Recovering hopping, phonon energy and coupling from polaron energies

A carrier in a model narrow-band oxide channel moves on a closed chain of three sites and couples to one local vibration per site. A solver holds three hidden positive parameters: the hopping t, the phonon energy Ω and the coupling g. The task is to find them, with error limits, from the solver's output.

1. Model and readings

The Hamiltonian for one carrier is

H = −t Σⱼ (c†ⱼ₊₁cⱼ + c†ⱼcⱼ₊₁) + Ω Σⱼ b†ⱼbⱼ + g Σⱼ nⱼ(bⱼ + b†ⱼ), with nⱼ = c†ⱼcⱼ.

Here Ω stands for ħ times the angular frequency, g is an energy, and the zero-point energy is left out. Each site has z = 2 neighbours, so the lowest energy of the bare carrier is −2t.

The solver can multiply t or Ω by a factor 1 ± η, with η = 0.005, while the other two parameters stay fixed. The following ground-state energies were made for this exercise and rounded to 0.001 meV:

Unchanged parameters: E₀ = -153.463 meV
t multiplied by 1 + η: -153.875 meV
t multiplied by 1 − η: -153.051 meV
Ω multiplied by 1 + η: -153.236 meV
Ω multiplied by 1 − η: -153.691 meV

The unchanged run also gives three ground-state averages, made for this exercise and rounded to 0.001:

B = ⟨Σⱼ (c†ⱼ₊₁cⱼ + c†ⱼcⱼ₊₁)⟩ = 1.647
N = ⟨Σⱼ b†ⱼbⱼ⟩ = 0.909
C = −⟨Σⱼ nⱼ(bⱼ + b†ⱼ)⟩ = 1.649

2. From slopes to parameters

Let ψ be the normalised, non-degenerate ground state. When a parameter p changes, the terms from dψ/dp add up to E d⟨ψ|ψ⟩/dp = 0. What remains is the Hellmann-Feynman relation dE/dp = ⟨∂H/∂p⟩. For the three parameters, with the other two fixed each time,

∂E/∂t = −B, ∂E/∂Ω = N, ∂E/∂g = −C.

Multiplying each slope by its parameter gives the kinetic energy K = t ∂E/∂t = −tB, the phonon energy P = Ω ∂E/∂Ω = ΩN and the interaction energy g ∂E/∂g = −gC. Because H is their sum,

E₀ = K + P − gC.

K and P are the slopes of the energy with respect to the two scale factors. Once they are known,

t = −K/B, Ω = P/N, g = (K + P − E₀)/C.

The last formula needs no run with a changed coupling.

3. Limits on the slopes

A finite step does not give a slope directly, but the variational principle encloses it. Take the unchanged ground state as a trial state for the Hamiltonian with t multiplied by s. Its energy is E₀ + (s − 1)K, so the true energy E(s) cannot lie higher. Setting s = 1 + η and then s = 1 − η gives

[E(1 + η) − E₀]/η ≤ K ≤ [E₀ − E(1 − η)]/η.

Each energy reading is off by at most ρ = 0.0005 meV, half the rounding step. This widens each limit by 2ρ/η. In terms of the readings E₊ and E₋ at 1 ± η, the interval has

centre: (E₊ − E₋)/(2η)
half-width: (2E₀ − E₊ − E₋ + 4ρ)/(2η).

The same argument with Ω in place of t encloses P. The readings give

K = -82.40 meV, with half-width ΔK = 0.20 meV
P = 45.50 meV, with half-width ΔP = 0.30 meV.

The interaction strength is G = gC = K + P − E₀ = 116.56 meV. Adding the largest errors of its three terms gives ΔG = ΔK + ΔP + ρ = 0.50 meV.

4. Parameters and their errors

Each average is off by at most β = 0.0005. A ratio of positive quantities is largest when its numerator is largest and its denominator smallest. Hence

(|K| − ΔK)/(B + β) ≤ t ≤ (|K| + ΔK)/(B − β)
(P − ΔP)/(N + β) ≤ Ω ≤ (P + ΔP)/(N − β)
(G − ΔG)/(C + β) ≤ g ≤ (G + ΔG)/(C − β).

The results are

t = 50.03 meV, between 49.89 and 50.17 meV
Ω = 50.06 meV, between 49.70 and 50.41 meV
g = 70.69 meV, between 70.36 and 71.01 meV.

To first order in the errors, the relative half-width of Ω is ΔP/P + β/N. The slope contributes 0.66 percent and the phonon number 0.055 percent. Further digits of N would therefore narrow the interval less than a better slope could.

5. Test against the energy bounds

The inferred parameters must also allow the measured E₀. For a carrier on site j, completing the square gives

Ω b†ⱼbⱼ + g(bⱼ + b†ⱼ) = Ω(b†ⱼ + g/Ω)(bⱼ + g/Ω) − g²/Ω.

The product on the right is never negative, nor are the phonon energies of the other sites. The hopping term is at least −2t, so

E₀ ≥ −2t − g²/Ω.

Two trial states bound E₀ from above. The bare carrier at zero wave vector, with no phonons, has energy −2t. The second state is the equal-weight sum over sites of a carrier with its own vibration displaced to the amplitude −g/Ω. Its on-site energy is −g²/Ω. A hop changes the displacement on two sites, and each contributes an overlap exp[−g²/(2Ω²)]. Therefore

E₀ ≤ min{−2t, −g²/Ω − 2t exp(−g²/Ω²)}.

With the central parameter values the lower bound is -199.9 meV and the two upper bounds are -100.1 and -113.4 meV. The reading E₀ = -153.5 meV lies between them. It still does when t, Ω and g take any values within their intervals.

6. Solving the model forward

For a direct check, describe the vibrations relative to the carrier. At total wave vector zero, a hop then becomes a translation of the phonons. The vibrations whose phase changes by ±2π/3 from one site to the next have occupations n₊ and n₋, and translation multiplies such a state by a phase of magnitude 2π(n₊ − n₋)/3. The uniform vibration has no such phase, and completing its square gives −(g²/Ω)/3. The remaining problem is

H₀ = −2t cos[2π(n₊ − n₋)/3] + Ω(n₊ + n₋) + (g/√3)(b₊ + b†₊ + b₋ + b†₋) − (g²/Ω)/3.

This sector contains the ground state. After the sign change b → −b, all off-diagonal elements in the site and phonon-number basis are zero or negative, so by the Perron-Frobenius theorem the ground state has positive amplitudes and total wave vector zero.

Keeping n₊ and n₋ from 0 to 9 gives a finite matrix. Its lowest eigenvalue for the central parameter values is -153.42 meV, compared with the reading of -153.46 meV.

The readings were generated from this matrix with t = Ω = 50 meV and g²/Ω² = 2, that is, g = 70.71 meV. All three values lie inside the inferred intervals.

The ground-state energy starts at −2t together with all three bounds, then runs between the lower bound and the two upper bounds, well below both upper bounds where they cross. The energy from the matrix and the bounds of the energy test are plotted against g²/Ω², with t and Ω both held at 50 meV.

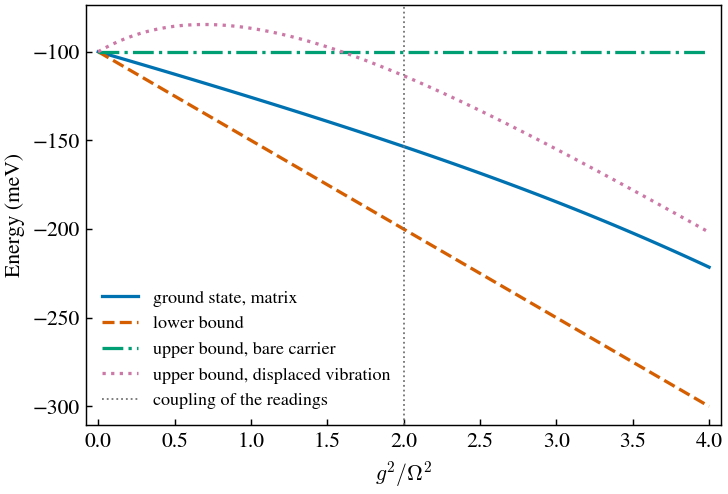

